# The linearised GW density matrix: inferring the starting point from H⁻ and Li⁺ densities

A one-shot $GW$ calculation builds the self-energy from a mean-field Green's function $G_0$ and does not iterate it, so its density depends on the mean field chosen. We show that the particle number does not, provided the Dyson equation is linearised. This sum rule then serves to infer the starting point of a model calculation from two moments of its density.

## Conventions and self-energy

We use Hartree atomic units and treat nonrelativistic electrons at zero temperature around a fixed nucleus of charge $Z$. The reference state is a closed shell of $N$ electrons. Its real orthonormal orbitals $\varphi_p$, with energies $\varepsilon_p$, diagonalise within a finite basis the Hamiltonian

$$h_0=-\tfrac12\nabla^2-\frac Zr+V_H+V_0 .$$

Here $V_H$ is the Hartree potential of the reference density. The operator $V_0$ stands in for exchange and correlation and defines the starting point; it is static, real, symmetric and independent of spin. Indices $i,j$ label occupied orbitals, $a,b$ virtual ones, and $p,q,k,l$ either kind. We require a gap, with the chemical potential $\mu$ inside it. Green's functions and density matrices refer to one spin, and $(pq|kl)$ is the Coulomb integral between the densities $\varphi_p\varphi_q$ and $\varphi_k\varphi_l$.

Screening is treated in the direct random-phase approximation (RPA). With $\Delta_{ia}=\varepsilon_a-\varepsilon_i$, its singlet modes $m$ are the orthonormal solutions of

$$\sum_{jb}\Big[\Delta_{ia}^2\delta_{ij}\delta_{ab}+4\sqrt{\Delta_{ia}\Delta_{jb}}\,(ia|jb)\Big]T^m_{jb}=\Omega_m^2T^m_{ia}. \tag{1}$$

The Coulomb matrix is positive semidefinite and every $\Delta_{ia}$ is positive, so the frequencies $\Omega_m$ are real and can be taken positive. Each mode couples to a pair of orbitals with the amplitude

$$w^m_{pq}=\sum_{ia}(pq|ia)\sqrt{\frac{2\Delta_{ia}}{\Omega_m}}\;T^m_{ia}, \tag{2}$$

where the factor 2 counts the spins. At imaginary frequency the correlation part of the screened interaction is $W^c_{pq,kl}(i\nu)=-\sum_m2\Omega_mw^m_{pq}w^m_{kl}/(\nu^2+\Omega_m^2)$. With $G_{0,pq}(z)=\delta_{pq}/(z-\varepsilon_p)$, the convolution that defines the $GW$ correlation self-energy on the line $\operatorname{Re}z=\mu$ gives

$$\Sigma^c_{pq}(z)=-\sum_l\int_{-\infty}^{\infty}\frac{d\nu}{2\pi}\frac{W^c_{pl,ql}(i\nu)}{z+i\nu-\varepsilon_l}=\sum_{jm}\frac{w^m_{pj}w^m_{qj}}{z-\varepsilon_j+\Omega_m}+\sum_{bm}\frac{w^m_{pb}w^m_{qb}}{z-\varepsilon_b-\Omega_m}. \tag{3}$$

The hole poles $\varepsilon_j-\Omega_m$ lie to the left of $\mu$ and the particle poles $\varepsilon_b+\Omega_m$ to the right. The static remainder of the self-energy is $U=\Sigma^x-V_0$, with the exchange operator $\Sigma^x_{pq}=-\sum_j(pj|jq)$.

## The density matrix and its trace

Keeping the first order of the Dyson equation in $U+\Sigma^c$, we define

$$\gamma=\oint\frac{dz}{2\pi i}\,\Big[G_0+G_0\,(U+\Sigma^c)\,G_0\Big], \tag{4}$$

where the contour runs counterclockwise around all poles to the left of $\mu$. The density is $n(\mathbf r)=2\sum_{pq}\gamma_{pq}\varphi_p\varphi_q$.

The term $G_0$ gives $\delta_{ij}$ in the occupied block and zero elsewhere. Every other term falls off at least as $z^{-2}$, so its residues sum to zero, and it contributes nothing when all its poles lie on one side of $\mu$. The term in $U$ therefore contributes to the mixed block alone, where it gives $U_{ia}/(\varepsilon_i-\varepsilon_a)$. Each term in $\Sigma^c$ has three poles. If one of them, $c$, is separated by $\mu$ from the other two, $\alpha$ and $\beta$, then

$$\oint\frac{dz}{2\pi i}\frac1{(z-\alpha)(z-\beta)(z-c)}=\pm\frac1{(c-\alpha)(c-\beta)}, \tag{5}$$

with the plus sign for $c<\mu$ and the minus sign for $c>\mu$. This includes the double pole $\alpha=\beta$.

In the occupied block $\varepsilon_i$ and $\varepsilon_j$ lie on the left, so the particle poles contribute, with the minus sign. In the virtual block the hole poles contribute, with the plus sign:

$$\gamma_{ij}=\delta_{ij}-\sum_{am}\frac{w^m_{ia}w^m_{ja}}{(\varepsilon_i-\varepsilon_a-\Omega_m)(\varepsilon_j-\varepsilon_a-\Omega_m)}, \tag{6}$$

$$\gamma_{ab}=\sum_{im}\frac{w^m_{ia}w^m_{ib}}{(\varepsilon_i-\varepsilon_a-\Omega_m)(\varepsilon_i-\varepsilon_b-\Omega_m)}. \tag{7}$$

In the mixed block the separated pole is $\varepsilon_i$ for a particle term and $\varepsilon_a$ for a hole term, which gives

$$\gamma_{ia}=\frac1{\varepsilon_i-\varepsilon_a}\Bigg[U_{ia}+\sum_{bm}\frac{w^m_{ib}w^m_{ab}}{\varepsilon_i-\varepsilon_b-\Omega_m}-\sum_{jm}\frac{w^m_{ij}w^m_{aj}}{\varepsilon_j-\varepsilon_a-\Omega_m}\Bigg]. \tag{8}$$

The mixed block does not enter the trace. The diagonal sums of (6) and (7) contain one and the same quantity,

$$S=\sum_{iam}\left(\frac{w^m_{ia}}{\varepsilon_i-\varepsilon_a-\Omega_m}\right)^2,$$

with opposite signs. Hence

$$\int n\,d^3r=2\operatorname{Tr}\gamma=2\left(\frac N2-S\right)+2S=N. \tag{9}$$

The cancellation holds term by term in $(i,a,m)$. It uses the gap, the positivity of the $\Omega_m$ and the symmetry $w^m_{pq}=w^m_{qp}$, and it requires no relation between $V_0$ and the self-energy. The trace is thus exact for every starting point that meets the premises above, without self-consistency.

## A four-orbital model of a two-electron ion

We assume a basis of one s orbital and three p orbitals with a common exponent $\zeta$,

$$\varphi_0=\sqrt{\zeta^3/\pi}\;e^{-\zeta r},\qquad \varphi_m=\sqrt{\zeta^5/\pi}\;x_m\,e^{-\zeta r}\quad(m=1,2,3),$$

where $x_m$ are the Cartesian coordinates and $\varphi_0$ is doubly occupied. We also assume the family of starting points

$$V_0=\lambda\Sigma^x-\tfrac12(1-\lambda)V_H,\qquad 0\le\lambda\le1 .$$

The value $\lambda=1$ gives the Hartree–Fock start. The value $\lambda=0$ gives a local exchange potential that acts on $\varphi_0$ in the same way as $\Sigma^x$. The unknown parameters are $\zeta$ and $\lambda$, and all results below belong to this model of H⁻ and Li⁺.

Spherical symmetry makes $h_0$ diagonal in the basis. All four orbitals have the kinetic energy $\zeta^2/2$, while $\langle1/r\rangle$ is $\zeta$ for s and $\zeta/2$ for p. Averaging $V_H/2=1/r-(\zeta+1/r)e^{-2\zeta r}$ over the orbitals gives

$$J_0=(00|00)=\frac{5\zeta}8,\qquad J=(00|mm)=\frac{7\zeta}{16}.$$

For the exchange integral, the dipole term of the multipole expansion of the Coulomb interaction gives $(0m|0m')=K\delta_{mm'}$, with

$$K=\frac{32\zeta^8}9\int_0^\infty dr\,r^4e^{-2\zeta r}\int_r^\infty dr'\,r'e^{-2\zeta r'}=\frac{7\zeta}{96}.$$

The orbital energies are $\varepsilon_0=\zeta^2/2-Z\zeta+J_0$ and $\varepsilon_m=\zeta^2/2-Z\zeta/2+J+\lambda(J-K)$. Their difference is

$$\Delta=\frac{\zeta D}{96},\qquad D=48Z-18+35\lambda . \tag{10}$$

For $Z\ge1$ we have $D\ge30$, so the gap exists throughout the family.

Equation (1) is now diagonal, with one mode for each transition $0\to m$ and the common frequency $\Omega^2=\Delta^2+4\Delta K$. The ratio $\xi=\Omega/\Delta$ does not depend on $\zeta$:

$$\xi^2=1+\frac{28}D. \tag{11}$$

By (2), mode $m$ couples $\varphi_0$ to $\varphi_m$ with $w^2=(2/\xi)K^2$. Parity removes its couplings between two s or two p orbitals, and it also gives $U_{0m}=0$. The mixed block (8) therefore vanishes. Equation (7) puts the occupation $w^2/(\Delta+\Omega)^2$ into each p orbital. Using $K/\Delta=(\xi^2-1)/4$, we find for the whole p shell, per spin,

$$f=\frac{3w^2}{(\Delta+\Omega)^2}=\frac{3(\xi-1)^2}{8\xi}, \tag{12}$$

and (6) gives $\gamma_{00}=1-f$. The fraction $f$ rises with $\xi$ and so falls with $D$. Its largest value, reached at $Z=1$ and $\lambda=0$, is 0.0411.

Let $N_s$ and $N_p$ be the populations of the two shells, summed over spin. The density is

$$n(r)=\frac{\zeta^3}\pi e^{-2\zeta r}\left(N_s+\frac{N_p}3\zeta^2r^2\right).$$

Its radial moments $M_k=\int r^kn\,d^3r$ for $k=\pm1$ and its value at the nucleus are

$$M_{-1}=\zeta\left(N_s+\frac{N_p}2\right),\qquad M_1=\frac{3N_s+5N_p}{2\zeta},\qquad n(0)=\frac{N_s\zeta^3}\pi. \tag{13}$$

In accordance with (9), the linearised density matrix has $N_s=2(1-f)$ and $N_p=2f$.

## The data and their inversion

The following values were made for this exercise. They stand for the rounded output of two linearised $GW$ calculations in the four-orbital model, whose exponents and starting points have not been recorded.

| Ion | $Z$ | $M_{-1}$ (bohr⁻¹) | $M_1$ (bohr) | $n(0)$ (bohr⁻³) |
|---|---|---|---|---|
| H⁻ | 1 | 1.38402 | 4.35104 | 0.213367 |
| Li⁺ | 3 | 5.39152 | 1.11341 | 12.4913 |

Each of the six density values has an independent relative standard uncertainty $\sigma$ of 20 parts per million, rounding included. The problem is to find $\zeta$ and $\lambda$ for each ion, to decide whether one starting point accounts for both, and to check the particle number.

The two moments depend on three quantities, $\zeta$, $N_s$ and $N_p$. The trace supplies the missing equation and reduces (13) to $M_{-1}=\zeta(2-f)$ and $M_1=(3+2f)/\zeta$. The exponent cancels from the product

$$P=M_{-1}M_1=6+f-2f^2. \tag{14}$$

This parabola has its maximum, $49/8$, at $f=1/4$. Since the model confines $f$ to values below $1/4$, the smaller root applies:

$$f=\frac{1-\sqrt{49-8P}}4,\qquad \zeta=\frac{M_{-1}}{2-f}. \tag{15}$$

Equation (12) can be written $\xi+1/\xi=2+8f/3$. Its two roots are reciprocals, and (11) selects the one above unity. Equations (11) and (10) then give the starting point:

$$\xi=1+\frac{4f}3+\sqrt{\left(1+\frac{4f}3\right)^2-1},\qquad D=\frac{28}{\xi^2-1},\qquad \lambda=\frac{D-48Z+18}{35}. \tag{16}$$

The solution is therefore unique within the model. The data lead to these values:

| Ion | $P$ | $f$ | $\xi$ | $D$ | $\zeta$ (bohr⁻¹) | $\lambda$ |
|---|---|---|---|---|---|---|
| H⁻ | 6.02193 | 0.02298 | 1.2801 | 43.8 | 0.70005 | 0.396 |
| Li⁺ | 6.00297 | 0.00299 | 1.0934 | 143.3 | 2.69980 | 0.493 |

Both values of $\lambda$ lie in the allowed interval. Whether their difference is significant depends on how the errors pass through (14)–(16).

## Propagation of the errors

Let $e_-$ and $e_+$ be the relative errors of $M_{-1}$ and $M_1$, and work to first order in them. Then $\delta P=P(e_-+e_+)$, and (14) gives

$$\delta f=\frac{P\,(e_-+e_+)}{1-4f},\qquad \sigma_f=\frac{\sqrt2\,P\sigma}{1-4f}. \tag{17}$$

For small $f$ the absolute uncertainty tends to $6\sqrt2\,\sigma$, whatever the ion. From (15), $\delta\ln\zeta=e_-+\delta f/(2-f)$, and with $P=(2-f)(3+2f)$ this becomes

$$\delta\ln\zeta=a_-e_-+a_+e_+,\qquad a_-=\frac{4-2f}{1-4f},\quad a_+=\frac{3+2f}{1-4f}. \tag{18}$$

The relative uncertainty of the exponent is $\sigma\sqrt{a_-^2+a_+^2}$, which tends to $5\sigma$ for small $f$.

For the starting point we need the logarithmic derivatives of (12) and (11),

$$\frac{d\ln f}{d\ln\xi}=\frac{\xi+1}{\xi-1},\qquad \frac{d\ln D}{d\ln\xi}=-\frac{2\xi^2}{\xi^2-1}.$$

Their ratio, combined with (17), yields

$$\delta\ln D=-g\,(e_-+e_+),\qquad g=\frac{2\xi^2}{(\xi+1)^2}\,\frac P{f\,(1-4f)},\qquad \sigma_\lambda=\frac{\sqrt2\,Dg}{35}\,\sigma. \tag{19}$$

The amplification factor $g$ is 182 for H⁻ and 1109 for Li⁺. The gap (10) contains both $\zeta$ and $D$, whose errors come from the same data. Their contributions must be added before squaring:

$$\frac{\sigma_\Delta}\Delta=\sigma\sqrt{(a_--g)^2+(a_+-g)^2}.$$

The inferred parameters, with their standard uncertainties, are:

| Quantity | H⁻ | Li⁺ |
|---|---|---|
| $f$ | 0.02298 ± 0.00019 | 0.00299 ± 0.00017 |
| $\zeta$ (bohr⁻¹) | 0.70005 ± 0.00008 | 2.69980 ± 0.00027 |
| $\Delta$ (hartree) | 0.3197 ± 0.0016 | 4.03 ± 0.13 |
| $\lambda$ | 0.396 ± 0.006 | 0.49 ± 0.13 |

We check the first-order treatment for Li⁺, where $\sigma_f/f$ is larger. Inserting $P(1\pm\sqrt2\,\sigma)$ into (15) and (16) gives an interval for $\lambda$ from 0.370 to 0.627. Its half-width agrees with (19) to within one percent.

The two values of $\lambda$ differ by 0.10, which is less than the standard uncertainty of their difference, 0.13. One starting point thus accounts for both ions. Weighting by inverse variances gives $\lambda$ = 0.396 ± 0.006. A Hartree–Fock start would give $f$ = 0.01206 for H⁻ and 0.00241 for Li⁺, which lie 58 and 3.4 standard deviations below the inferred values.

The inversion (16) amounts to finding where the fraction $f(\lambda)$ of (10)–(12) meets the value inferred from the moments, as the figure shows for H⁻ ($Z$ = 1) and Li⁺ ($Z$ = 3). The H⁻ curve falls steeply, from 0.0411 at $\lambda=0$ to 0.0121 at the Hartree–Fock start, and its crossing practically fixes the weighted mean. The Li⁺ curve is nearly flat, so almost the same absolute uncertainty in $f$ leaves a much wider range of $\lambda$ open.

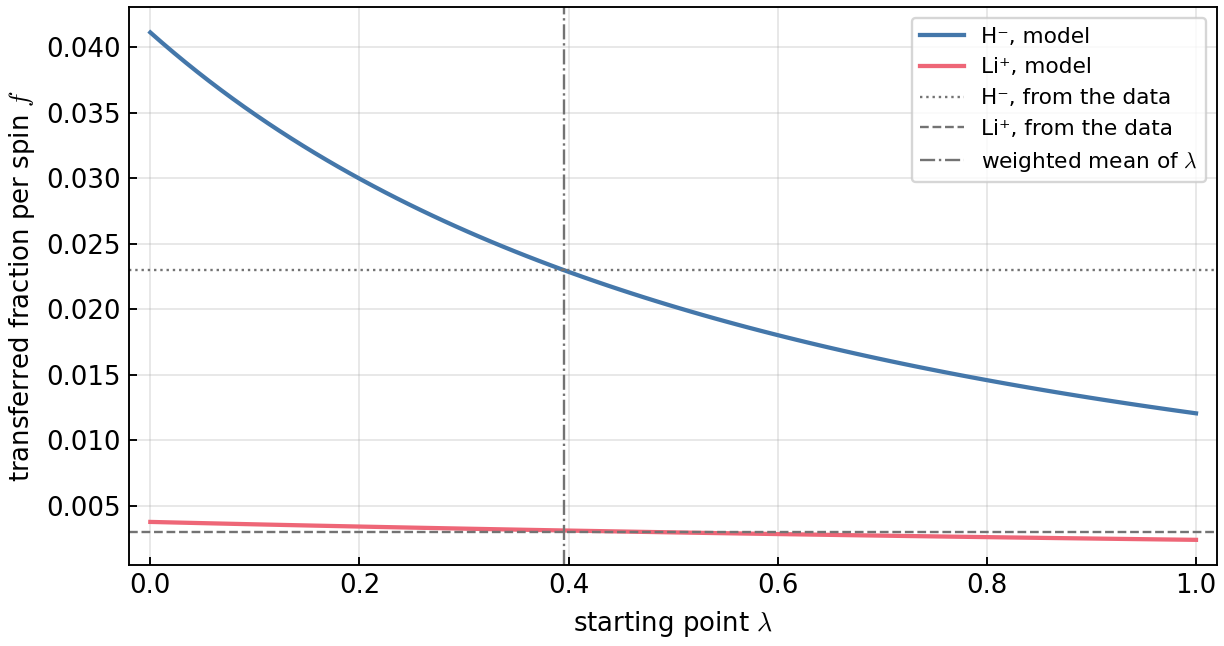

Although the data have the same relative precision, $\sigma_\lambda$ is 20 times larger for Li⁺. The dependence on nuclear charge follows from the limit of large $D$, in which $\xi-1\to14/D$ and

$$f\to\frac32\left(\frac7D\right)^2,\qquad \sigma_\lambda\to\frac{2\sqrt2}5\left(\frac D7\right)^3\sigma .$$

The uncertainty grows as $Z^3$. Two powers arise because the signal $f$ falls as $Z^{-2}$ at fixed absolute error. The third arises because the term $35\lambda$ makes up a share of $D$ that falls as $1/Z$.

## What the trace contributes

The inversion took the particle number from (9). To see how much rests on it, give the hole and the particles separate weights, $N_s=2(1-f_h)$ and $N_p=2f_p$. Equation (13) then gives

$$P=(2-2f_h+f_p)(3-3f_h+5f_p)=6-12f_h+13f_p+\dots,$$

where the dots stand for terms of second order. The linear term $f$ in (14) is the remainder of $13f-12f$. If the hole in (6) were omitted, the inferred $f$ of H⁻ would give $P$ = 6.301. This exceeds $49/8$, and (15) would have no real solution.

More generally, let $N=N_s+N_p$ be free and set $f=N_p/N$, so that $P=(N/2)^2(6+f-2f^2)$. Varying about $N=2$ extends (17) to

$$\delta f=\frac{P\,(e_-+e_+-\delta N)}{1-4f}.$$

An independent uncertainty of $\sqrt2\,\sigma$ in the particle number would double the variance of $f$. The sum rule removes this term for every $\lambda$, so it can be imposed before the starting point is known.

## The particle number from the data

The density at the nucleus, unused so far, allows $N$ to be inferred without (9). Write $u=M_{-1}/\zeta$ and $v=\zeta M_1$. The first two relations of (13) give

$$N_s=\frac{10u-2v}7,\qquad N_p=\frac{4v-6u}7,\qquad N=\frac{4u+2v}7. \tag{20}$$

Equating this $N_s$ to $\pi n(0)/\zeta^3$ gives a quadratic equation in $\zeta^2$,

$$2M_1\zeta^4-10M_{-1}\zeta^2+7\pi n(0)=0 .$$

For both data sets its larger root makes $N_p>N_s$. We require the s shell to hold the larger population and take

$$\zeta^2=\frac{5M_{-1}-\sqrt{25M_{-1}^2-14\pi n(0)M_1}}{2M_1}. \tag{21}$$

Let $e_0$ be the relative error of $n(0)$. Varying the relation $7\pi n(0)/\zeta^3=10u-2v$ gives

$$(20u-8v)\,\delta\ln\zeta=7N_se_0-10ue_-+2ve_+ .$$

From (20), $7\,\delta N=4ue_-+2ve_++(2v-4u)\,\delta\ln\zeta$. Eliminating $\delta\ln\zeta$, and writing $\kappa=(v-2u)/[14(5u-2v)]$, we obtain

$$\delta N=u\left(\tfrac47-10\kappa\right)e_-+v\left(\tfrac27+2\kappa\right)e_++7N_s\kappa\,e_0 . \tag{22}$$

The uncertainty $\sigma_N$ is $\sigma$ times the root of the sum of the squared coefficients. For $N_s=2$ and $N_p=0$ these are $3/2$, $3/4$ and $-1/4$, so $\sigma_N$, unlike $\sigma_\lambda$, stays finite as $f\to0$. Equations (20)–(22) give:

| Ion | Hole, $2-N_s$ | Particles, $N_p$ | $N$ |
|---|---|---|---|
| H⁻ | 0.04558 | 0.04560 | 2.00003 ± 0.00003 |
| Li⁺ | 0.00624 | 0.00622 | 1.99998 ± 0.00003 |

Both totals lie within one standard deviation of 2. The charge moved into the p shell differs between the two model ions by a factor of 7.3, and in each it matches the charge removed from the s shell, as (9) requires. The standard uncertainty of this comparison is 0.073 percent of the transferred charge for H⁻ and 0.54 percent for Li⁺.